Student: A space-group operation carries a density into itself. If the density has no lattice of translations, I do not see what is left to classify, or how symmetry could extinguish a Bragg peak.

Lecturer: We replace "identical" by "indistinguishable" and work with Fourier coefficients. I need three premises. First, the density is real and is an absolutely convergent sum of plane waves,

D(x) = Σ_k ρ(k) exp(ik·x),   ρ(−k) = ρ(k)*,   (1)

where the star denotes complex conjugation. Call S the set of wave vectors with ρ(k) ≠ 0.

Second, the integer combinations of members of S form a set L, the lattice, with a finite basis: there are J vectors b_j such that each k in L is an integer combination of them in exactly one way. J may exceed the dimension of space.

Third, two densities are indistinguishable when all their correlation functions

C_N(x₁, …, x_N) = ⟨D(x + x₁) ⋯ D(x + x_N)⟩,   N = 1, 2, 3, …,

agree. The brackets mean the average over x in a ball whose radius tends to infinity. Throughout, the sign ≡ means equality modulo 1.

Student: That is infinitely many conditions on functions of many variables. How can anyone use it?

Lecturer: Insert (1). Absolute convergence lets us average term by term, and a plane wave averages to 1 if its wave vector is zero and to 0 otherwise. Hence C_N is the sum of the terms

ρ(k₁) ⋯ ρ(k_N) exp[i(k₁·x₁ + … + k_N·x_N)]

with k₁ + … + k_N = 0. Averaging C_N against a plane wave in each of its arguments picks out one coefficient. Two densities with coefficients ρ and ρ′ are therefore indistinguishable if and only if

ρ′(k₁) ⋯ ρ′(k_N) = ρ(k₁) ⋯ ρ(k_N) whenever k₁ + … + k_N = 0.   (2)

For N = 2 this reads |ρ′(k)|² = |ρ(k)|². The two densities thus have the same S and the same L, and on S

ρ′(k) = exp[2πiχ(k)] ρ(k),   (3)

with a real χ defined modulo 1. Putting (3) into (2) gives χ(k₁) + … + χ(k_N) ≡ 0 for every set of vectors of S that sums to zero. In particular χ(−k) ≡ −χ(k).

Student: But χ is defined on S. At a lattice vector with zero amplitude there is no phase to compare.

Lecturer: We extend it. S contains −k along with k, so any vector of L is a sum of members of S. Define χ of that vector as the sum of their χ values. If you write the same vector as a different sum, the first sum together with the negatives of the second adds up to zero, and the condition just found makes the two values agree modulo 1. The extension is therefore unique, and

χ(k + k′) ≡ χ(k) + χ(k′) on all of L.

A function with this property is called a gauge function. Conversely, any gauge function inserted in (3) satisfies (2), because the phases in each product add up to χ(0) ≡ 0. So indistinguishable means related by a gauge function.

Student: That looks like a shift of origin under a new name.

Lecturer: A shift D(x + τ) is the special case χ(k) = k·τ/2π, which has as many parameters as space has dimensions. A general gauge function has J parameters, the values χ(b_j), which can be chosen freely. When J exceeds the dimension, there are indistinguishable densities that no translation relates.

Now define the point group G as the group of orthogonal transformations g for which D(gx) is indistinguishable from D(x). Since k·gx = (g⁻¹k)·x, the coefficient of D(gx) at k is ρ(gk). By (3), g maps S and L onto themselves, and

ρ(gk) = exp[2πiΦ_g(k)] ρ(k),   (4)

where Φ_g is a gauge function, one for each g. It is called the phase function of g.

Student: Where have the fractional translations of glides and screws gone?

Lecturer: Into Φ_g. If a density obeys D(gx + τ) = D(x), comparing coefficients gives ρ(gk) exp(i gk·τ) = ρ(k), so Φ_g(k) ≡ −gk·τ/2π. Equation (4) keeps this phase without requiring that a vector τ exist.

Student: Then may I choose the phase functions of different elements independently?

Lecturer: No. Apply (4) to the product gh, in which h acts first, once directly and once in two steps:

exp[2πiΦ_gh(k)] ρ(k) = ρ(ghk) = exp[2πiΦ_g(hk)] exp[2πiΦ_h(k)] ρ(k).

On S we can cancel ρ(k), which leaves the compatibility condition

Φ_gh(k) ≡ Φ_g(hk) + Φ_h(k).   (5)

Both sides are additive in k and S generates L, so (5) holds on all of L. For the identity E, equation (4) gives Φ_E ≡ 0. By (5), the phase functions of a set of generators of G determine all the others.

Student: I still object. If I replace the density by an indistinguishable one, your phases change. They cannot be a property of the structure.

Lecturer: They change in a definite way. With ρ′ from (3),

ρ′(gk) = exp[2πiχ(gk)] exp[2πiΦ_g(k)] ρ(k) = exp{2πi[Φ_g(k) + χ(gk) − χ(k)]} ρ′(k),

so that

Φ′_g(k) ≡ Φ_g(k) + χ(gk − k).   (6)

The new functions again obey (5), because ghk − k = (ghk − hk) + (hk − k). The property of the structure is the whole class of solutions of (5) that are connected by (6). For given G and L, I call such a class a space group. It is symmorphic if some gauge makes all its phase functions vanish, and nonsymmorphic otherwise.

Student: And how does a class show itself, if Bragg intensities are proportional to |ρ(k)|² and contain no phases?

Lecturer: Take a lattice vector that g leaves fixed. Then χ(gk − k) ≡ χ(0) ≡ 0, so Φ_g(k) is the same in every gauge. Moreover (4) becomes {1 − exp[2πiΦ_g(k)]} ρ(k) = 0. Therefore

ρ(k) = 0 if gk = k and Φ_g(k) is not an integer.   (7)

This is the extinction rule. A symmorphic group has no extinctions of this kind, since the gauge-invariant values can be read off in the gauge where all phases vanish. By the same token, one noninteger value on a fixed vector proves that a group is nonsymmorphic.

Student: That sounds circular. You obtained Φ_g from ratios of amplitudes, and now you use it where the amplitude is zero.

Lecturer: Its value there comes from additivity. The extinct vector is a sum of vectors of S, which g need not fix. The ratios of amplitudes are defined on those, and their phases add up to Φ_g(k). If the total is not an integer, k cannot itself belong to S.

Student: Very well. Show me that (5) and (6) can be solved for a symmetry that no periodic crystal has.

Lecturer: We do all n ≥ 3 in the plane at once. Write planar wave vectors as complex numbers, in units of a wave number q, and put ζ = exp(2πi/n). Assume that the rotations in G are the n powers of r, where rk = ζk, and that L is the standard n-fold lattice, consisting of all

k = Σ_j a_j ζ^j with integer a_j.

I use the irreducibility of the cyclotomic polynomial P_n(X), the monic integer polynomial whose roots are the primitive n-th roots of unity. It implies that any integer polynomial vanishing at ζ is P_n times an integer polynomial. So J is the degree of P_n, and b_j = ζ^j with j = 0, …, J − 1 is a basis.

The product of two mirrors is a rotation. Hence G is generated either by r alone or by r and one mirror m.

Student: The mirror could lie at any angle.

Lecturer: It has to preserve L. A mirror acts as k → ηk* with |η| = 1, and η lies in L because it is the image of 1. The algebraic conjugates of η arise by replacing ζ with another primitive root. That replacement commutes with complex conjugation, so they all have modulus 1. By Kronecker's theorem, an algebraic integer with this property is a root of unity, and the roots of unity in L are the numbers ±ζ^j. Multiplying the mirror by a power of r, we can therefore take

mk = σk*,   σ = ±1.

For even n the number −1 is a power of ζ, and we take σ = +1. For odd n we must treat both signs. In either case m² = E and rmr = m, the latter because ζσ(ζk)* = σk*.

Student: Start with the rotation. Why should its phases be removable?

Lecturer: Represent k by its column of integer coordinates. Then r is an integer matrix R, the function Φ_r is the row f of its values on the basis, and χ is a row y. Let E also stand for the unit matrix. By (6), the new phase function of r vanishes if f + y(R − E) = 0.

If E − R were singular, it would have a nonzero integer null vector, that is, a k ≠ 0 with (1 − ζ)k = 0. This is impossible, so we can choose

y = f(E − R)⁻¹.   (8)

In this gauge Φ_r ≡ 0, and by (5) the phase functions of all powers of r vanish too. A group without mirrors is thus symmorphic.

Student: But you have spent your gauge freedom on r. The mirror may now be stuck with any phases at all.

Lecturer: The relation rmr = m restricts them. Using (5) twice gives, in any gauge,

Φ_m(k) ≡ Φ_r(mrk) + Φ_m(rk) + Φ_r(k).   (9)

In our gauge this says Φ_m(ζk) ≡ Φ_m(k). So Φ_m takes one and the same value c on all the powers of ζ, and additivity gives

Φ_m(k) ≡ c s(k),   s(k) = Σ_j a_j.

By (5), each of the other mirrors, a power of r times m, has this same phase function. One number c is all that remains.

It is not free, because the powers of ζ are not independent. Two ways of writing the same k differ by a polynomial multiple of P_n, and the sum of the coefficients of a polynomial is its value at X = 1. Hence s(k) is defined modulo P_n(1), and c s(k) is well defined modulo 1 if and only if

P_n(1) c ≡ 0.   (10)

Student: So everything hangs on one integer. What is it?

Lecturer: Sort the n-th roots of unity by their order. This shows that Xⁿ − 1 is the product of P_δ(X) over the divisors δ of n. Divide by P₁(X) = X − 1 and let X tend to 1:

n = product of P_δ(1) over the divisors δ > 1 of n.

For n = p^ν with p prime, divide this equation by the one for p^(ν−1). The result is P_n(1) = p.

For any other n, the divisors that are prime powers already contribute the full value n, since each prime p appears as often as it divides n. The remaining factors multiply to 1. By induction on n, those belonging to proper divisors equal 1, and so the last one does too. Altogether,

P_n(1) = p if n is a power of the prime p,
P_n(1) = 1 if n has two or more distinct prime factors.   (11)

In the second case (10) gives c ≡ 0, and the group is symmorphic.

Student: Then fivefold symmetry should have a nonsymmorphic group, with c = 1/5.

Lecturer: We have not yet used m² = E. By (5) it requires Φ_m(mk) + Φ_m(k) ≡ 0. At k = 1, where mk = σ, this is

(1 + σ)c ≡ 0.   (12)

Let p be odd and σ = +1. Then 2c and pc are both integers, and so is

c = pc − [(p − 1)/2]·2c.

Your value 1/5 is excluded.

Student: For σ = −1, equation (12) says nothing, and 1/5 survives.

Lecturer: It survives as a solution, but some gauge freedom is left to remove it. Take χ(k) = t s(k) with pt an integer, which is well defined by the argument that led to (10). Modulo p we have s(ζk) = s(k) and s(mk) = −s(k). By (6), this gauge function leaves Φ_r ≡ 0 and changes c into c − 2t.

Choose t = (p + 1)c/2. It is allowed, because pt is the product of the integers (p + 1)/2 and pc. The new value is

c − (p + 1)c = −pc ≡ 0.

So powers of odd primes give symmorphic groups for both signs of σ.

Student: That leaves p = 2.

Lecturer: There n is even and σ = +1, so (10) and (12) both read 2c ≡ 0. The solutions are c = 0 and c = 1/2. The second cannot be gauged away, since m fixes the vector k = 1 and Φ_m(1) ≡ 1/2 is gauge invariant.

Student: You have shown that your conditions do not forbid it. You have not shown that any density has it.

Lecturer: Then let us build one for n = 4, 8, 16, …. Give all rotations the phase function 0 and all mirrors the phase function s(k)/2. The parity of s(k) is unchanged by r and by m. A mirror times a rotation is a mirror, and two mirrors make a rotation while their phases add up to s(k) ≡ 0. So (5) holds for the whole group.

The directions of 2 + ζ and 3 + ζ lie strictly between those of 1 and 1 + ζ, which are neighbouring mirror lines. Each of the two vectors therefore has an orbit of 2n distinct members, and the orbits are different because the lengths differ. Give both vectors the amplitude 1, and define ρ on their orbits by (4). Condition (5) then makes (4) true at every member of the orbits.

The amplitudes are ±1, and the half turn has zero phase, so ρ(−k) = ρ(k)* and the density is real. The two vectors differ by 1, whose rotations generate L, so the lattice is the standard one. The point group is no larger than G, because the root-of-unity argument shows that G already contains every rotation and mirror that preserves L.

Student: So what is the complete statement?

Lecturer: Under the three premises, for a planar density with n-fold rotational symmetry, n ≥ 3, on the standard n-fold lattice, a nonsymmorphic space group exists if and only if n is a power of 2 and the point group contains mirrors. In that case there are two classes, c = 0 and c = 1/2. In the second, rule (7) extinguishes every lattice vector that lies on a mirror line and has odd s(k), including the n vectors ζ^j themselves. In all other cases there is one class, and it is symmorphic.

Student: Twelve is not a power of 2. Are you telling me that symmetry can extinguish nothing in a dodecagonal Ta–Te crystal?

Lecturer: The theorem is about the plane. Take a model of dodecagonal Ta–Te made of quasiperiodic layers stacked periodically along the twelvefold axis. All its parameters are assumed, so the numbers will belong to the model and not to the compound.

Begin with the density projected along the axis, a planar density to which we give the symmetries r and m with n = 12. Here P₁₂(X) = X⁴ − X² + 1, so J = 4 and P₁₂(1) = 1. Using ζ⁴ = ζ² − 1 and ζ⁶ = −1, the basis vectors 1, ζ, ζ², ζ³ go

under r into ζ, ζ², ζ³, ζ² − 1,
under m into 1, ζ − ζ³, 1 − ζ², −ζ³.

Choose any four values of Φ_r on this basis.

Student: I assume f₀ = 0.05, f₁ = 0.1, f₂ = 0.2 and f₃ = 0.4.

Lecturer: Call the values of Φ_m on the basis u₀, …, u₃. Equation (9), applied to each basis vector in turn, gives

u₀ − u₁ ≡ f₀ + f₁ − f₃,
u₁ − u₂ ≡ f₀ + f₁ − f₂,
u₂ − u₃ ≡ f₂ − f₃,
u₃ − u₂ + u₀ ≡ f₃ − f₂.

Adding the last two gives u₀ ≡ 0. The first three then give

u₁ ≡ f₃ − f₀ − f₁ = 0.25,
u₂ ≡ f₂ + f₃ − 2f₀ − 2f₁ = 0.30,
u₃ ≡ 2(f₃ − f₀ − f₁) = 0.50.

Student: The last one is a half. There is your glide, and an extinction at ζ³.

Lecturer: Rule (7) does not apply, since m reverses ζ³ instead of fixing it. Solve (8), whose components are y₀ − y₁ = f₀, y₁ − y₂ = f₁, y₂ − y₃ = f₂ and y₃ − y₂ + y₀ = f₃:

y₀ = f₂ + f₃ = 0.60,
y₁ = y₀ − f₀ = 0.55,
y₂ = y₁ − f₁ = 0.45,
y₃ = y₂ − f₂ = 0.25.

By (6), this gauge adds χ(mk − k) to the mirror phases. It adds 0 to u₀, and to the other three it adds −y₃ = -0.25, y₀ − 2y₂ = -0.30 and −2y₃ = -0.50. All four end at zero. The gauge chosen to clear the rotation has cleared the mirror as well, as P₁₂(1) = 1 requires.

Student: And what changes when you restore the third dimension?

Lecturer: The rotation now fixes the wave vectors along the axis, so its phase there is gauge invariant. Let the period be d, and label a wave vector K by (k, l), with in-plane part qk and axial part 2πl/d for integer l. Then

|K| = √[q²|k|² + (2πl/d)²].

Put a layer at height 0 with real coefficients A(k) that have sixfold symmetry and a mirror: A(ζ²k) = A(k) = A(k*). At height d/2 put the same layer turned by 30°, with coefficients A(ζ⁻¹k) = A(ζk). Spread each layer along the axis as a Gaussian of standard deviation w.

The Gaussian contributes its Fourier transform F(l) = exp(−2π²l²w²/d²), and the shift by d/2 contributes (−1)^l. With A(0) = 1 and the mean density as the unit,

ρ(k, l) = ½[A(k) + (−1)^l A(ζk)] F(l).   (13)

Replacing k by ζk exchanges the two amplitudes and multiplies (13) by (−1)^l. Replacing k by k* leaves it unchanged, because A(ζk*) = A(ζ⁻¹k) = A(ζk). Hence

Φ_r ≡ l/2,   Φ_m ≡ 0,   Φ_rm ≡ l/2,

the last by (5). At l = 0 all of them vanish, so the projection is in the gauge we just found. For odd l, rule (7) extinguishes the axis, which r fixes. It also extinguishes the vertical plane through 1 + ζ, which rm fixes because ζ(1 + ζ)* = 1 + ζ, and by (4) the rotated copies of that plane.

Student: Let me see that in the amplitudes.

Lecturer: Assume q = 12 nm⁻¹, d = 1 nm and w = 0.1 nm. Assume also A = 0.08 on the six even powers of ζ, A = 0.04 on the six odd powers, A = 0.02 on the twelve vectors ζ^j(1 + ζ), and A = 0 at all other nonzero k. The symmetry of the layer forces a common value on those twelve, since conjugation turns 1 + ζ into ζ⁻¹(1 + ζ) and the sixfold rotation supplies the rest. With |1 + ζ| = 2 cos 15°, equation (13) gives:

k = 0, l = 1:   |K| = 6.28 nm⁻¹,   ρ = 0
k = 0, l = 2:   |K| = 12.6 nm⁻¹,   ρ = 0.454
k = 1, l = 0:   |K| = 12 nm⁻¹,   ρ = 0.0600
k = 1, l = 1:   |K| = 13.5 nm⁻¹,   ρ = 0.0164
k = 1 + ζ, l = 0:   |K| = 23.2 nm⁻¹,   ρ = 0.0200
k = 1 + ζ, l = 1:   |K| = 24.0 nm⁻¹,   ρ = 0
k = 1 + ζ, l = 2:   |K| = 26.4 nm⁻¹,   ρ = 0.00908

Student: Perhaps the zeros mean that you doubled the period for nothing, and those two vectors are not in the lattice.

Lecturer: The peaks (1, 0) and (1, 1) are both present, so their difference (0, 1) belongs to L. So does its sum with the peak (1 + ζ, 0), which is (1 + ζ, 1). Both zeros therefore sit on lattice vectors, each fixed by an operation whose phase there is 1/2. The projection of the model is symmorphic, as the planar theorem demands for n = 12, while the stack is nonsymmorphic, with extinctions at 6.28 nm⁻¹ on the axis and at 24.0 nm⁻¹ in the plane fixed by rm.

The peak (1 + ζ, 1) vanishes only when the turned layer sits exactly halfway up the period, while the peak (1, 1), whose two layer amplitudes differ, merely falls to a minimum of 0.0164. The curves show |ρ(k, 1)| as that layer is moved to a height z₀, which replaces (−1)^l in (13) by exp(−2πilz₀/d), with the coefficients A, d = 1 nm and w = 0.1 nm held fixed. Our stack is the case z₀ = d/2, where rm is a symmetry with phase l/2 and rule (7) enforces the zero.

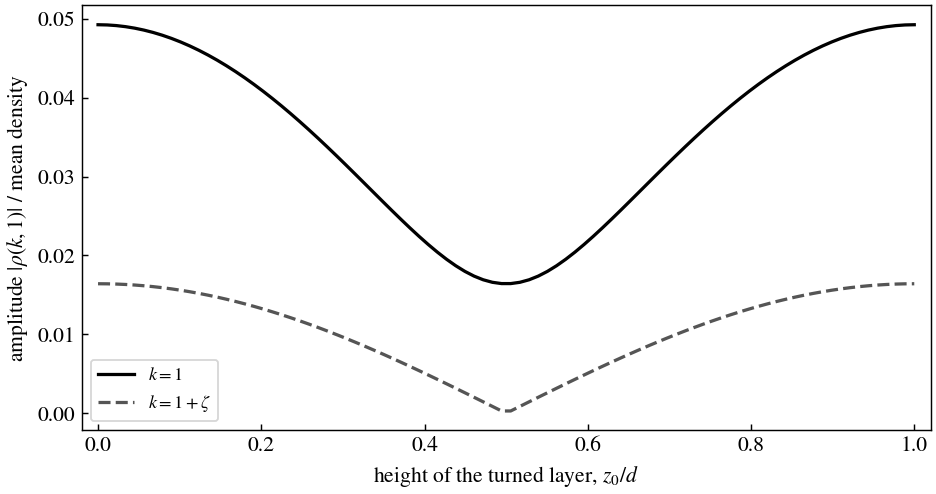

